Quantum defect and norm conservation in the presence of a polarisation tail

Problem

An electron of angular momentum l moves outside a core of charge Q and radius R. In Hartree atomic units the nonrelativistic radial equation is

u″ = [l(l + 1)/r² + 2(V(r) − ε)] u,

where primes denote d/dr. For each l, V is real, local and independent of ε, and u is regular at the origin. The atom has a core of dipole polarisability α, whose tail is cut off at a radius b:

V = −Q/r − α/(2r⁴) for R < r < b,
V = −Q/r for r > b.

A pseudopotential has V = −Q/r for all r > R. Its interior is adjusted so that, at an energy ε₀, its quantum defect μ equals the atom's up to an integer and its slope dμ/dε equals the atom's. Do the two have the same logarithmic derivative D = u′/u at R and the same norm N(R) = ∫[0,R] u² dr? Take both solutions to be nonzero at R.

Evaluate the answer for a model of the K np series, Q = 1 and l = 1, at the series limit ε₀ = 0. The assumed parameters are R = 3 bohr, b = 50 bohr, α = 5.5 bohr³, μ(0) = 1.7 and dμ/dε = −0.5 per hartree. All numerical results belong to this model.

Conventions and tools

Write ε = −Q²/(2ν²) with ν > l. Let f and g be the energy-normalised regular and irregular Coulomb functions, with fg′ − f′g = 2/π. Where V = −Q/r from some radius out to infinity, each solution is scaled to equal

φ = f cos πμ − g sin πμ.   (1)

This defines μ(ε) modulo an integer. An integer shift, such as accompanies the removal of core nodes, multiplies φ by ±1. The function φ decays when ν + μ is an integer n, which gives the levels ε = −Q²/[2(n − μ)²]. They accumulate at ε = 0, so the spectrum fixes both μ and dμ/dε there. By Seaton's normalisation theorem, a bound state scaled as in (1) has the total norm ν³/Q² + dμ/dε.

Let u_ε denote ∂u/∂ε at fixed r. Differentiating the radial equation with respect to ε gives (u′u_ε − u u_ε′)′ = 2u². Integration from the origin yields

N(r) = ½(u′u_ε − u u_ε′) = −½u² dD/dε.   (2)

For Q = 1 and ε = 0 the threshold expansion of the Coulomb functions gives

f = √(2r) J₂ₗ₊₁(√(8r)),   g = √(2r) Y₂ₗ₊₁(√(8r)),
∂φ/∂ε at fixed μ = Pφ′ − ½P′φ,   P = r[r + l(l + 1)]/3,   (3)

where J and Y are Bessel functions.

1. The attempt (wrong)

Line A. Outside the core the electron sees the charge Q, so for r ≥ R the atom and the pseudopotential both have the solution (1).

Line B. Hence, for both,

D = (f′ cos πμ − g′ sin πμ)/(f cos πμ − g sin πμ) at r = R.

This is unchanged by an integer shift of μ, so equal defects give equal D.

Line C. At fixed energy ∂D/∂μ = −π(fg′ − f′g)/φ² = −2/φ². Equation (2) then gives, for both,

N(R) = −½φ² (∂D/∂ε at fixed μ) + dμ/dε.

Equal slopes therefore give equal norms.

Wrong answer: the pseudopotential with a pure Coulomb exterior conserves the norm, and by (3) the model atom has D = 0.548 bohr⁻¹ and N(R) = 0.292 hartree⁻¹.

2. The symptom

If the two interiors had the same D at R, joining either of them to the atom's exterior would produce the same quantum defect. But the pseudopotential already has the atom's defect without the tail, and adding the tail changes it.

To first order in α, the tail shifts a level by

δε = −(α/2) ∫[R,b] φ² r⁻⁴ dr / (ν³/Q² + dμ/dε).

The condition ν + μ = n turns a change δμ into δε = −δμ/(ν³/Q² + dμ/dε). Comparison gives

δμ = (α/2) ∫[R,b] φ² r⁻⁴ dr > 0.

At the series limit of the model this is δμ = 0.027, whereas the attempt requires zero. The fitted interior has absorbed the effect of the tail, and restoring the tail counts that effect twice.

3. The faulty line

Line A is false for the atom. The function φ solves the radial equation with V = −Q/r. Inserted into the atom's equation between R and b, it leaves the residual αφ/r⁴, which does not vanish. The atom's solution takes the form (1) from b outward, and its μ includes the phase gathered between R and b. Lines B and C hold at R for the pseudopotential, but not for the atom.

4. The mended derivation

Call the atom's solution u and the pseudopotential's solution w, and label their quantities a and p. All functions are taken at ε₀.

Step 1. Match where both potentials are Coulombic. For r ≥ b both solutions have the form (1). Choose the overall sign of w to remove the integer shift. Equal μ then gives u = w and u′ = w′ at b. Equal dμ/dε gives in addition u_ε = w_ε and u_ε′ = w_ε′ there. By the first form of (2),

N_a(b) = N_p(b).   (4)

Step 2. Carry the logarithmic derivative inward. Between R and b the two radial equations give

(u′w − uw′)′ = −α u w/r⁴.

The bracket vanishes at b. Integrating from R to b and dividing by u(R)w(R) gives

D_a − D_p = α ∫[R,b] u w r⁻⁴ dr / [u(R)w(R)].   (5)

Step 3. Carry the norm inward. Subtracting from each side of (4) the part that lies between R and b gives

N_a(R) − N_p(R) = ∫[R,b] (w² − u²) dr.   (6)

The matching conditions thus guarantee equal norms inside b. Inside R the norms differ by (6).

The difference w² − u² is largest at the core radius, where it equals 0.063 in atomic units, and vanishes at b, where the two solutions are matched. It is plotted on a logarithmic scale of r from R = 3 bohr to b = 50 bohr for the K np model at ε₀ = 0, with α = 5.5 bohr³ and μ = 1.7. By (6), its integral over r is the norm that the pseudopotential lacks inside R, 0.057 hartree⁻¹.

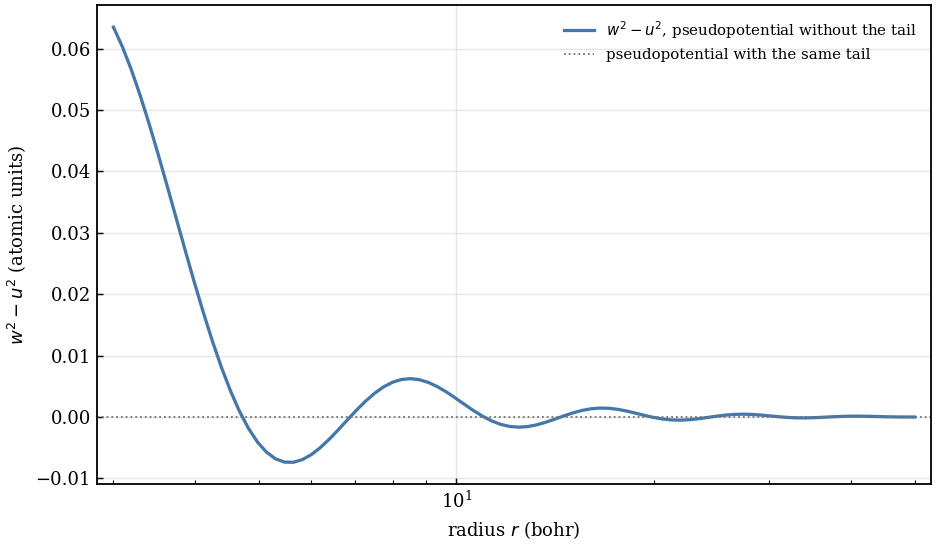

Step 4. Restore the theorem. Give the pseudopotential the same tail as the atom, and then adjust its interior to μ and dμ/dε. Now u and w obey the same equation for r > R and have the same value and derivative at b, so they coincide for all r ≥ R. Hence D_a = D_p at R, and the integral in (6) vanishes, so N_a(R) = N_p(R). By (2), dD/dε agrees as well. If ε₀ is a level, the total norm ν³/Q² + dμ/dε is common to both, and the normalised states have the same probability inside R.

Correct statement: matching μ modulo an integer fixes the logarithmic derivative at R, and matching dμ/dε as well fixes the norm inside R, provided that the two potentials coincide for all r > R. The purely Coulombic exterior is the special case α = 0.

5. Size of the error in the K np model

The attempt's values are those of w = φ, obtained from (2) and (3). The atom's values follow by integrating its radial equation at ε = 0 inward from b, starting from the value and derivative of φ, and applying (6). All entries are in atomic units at r = R.

Quantity | Attempt (wrong) | Atom | Attempt minus atom
D | 0.548 | 0.639 | -0.091
u² | 0.610 | 0.547 | 0.063
N(R) | 0.292 | 0.349 | -0.057
−dD/dε = 2(N/u²) | 0.956 | 1.277 | -0.321

The attempt underestimates D by 0.091 bohr⁻¹, in agreement with (5). It underestimates the norm inside R by 16 % and the magnitude of dD/dε by 25 %.

For a normalised np level the probability inside R is N(R)/(ν³ + dμ/dε), with N(R) taken at that level's energy. Both the true and the wrong probability therefore fall as ν⁻³ at large n, and the relative error tends to 16 % as n → ∞.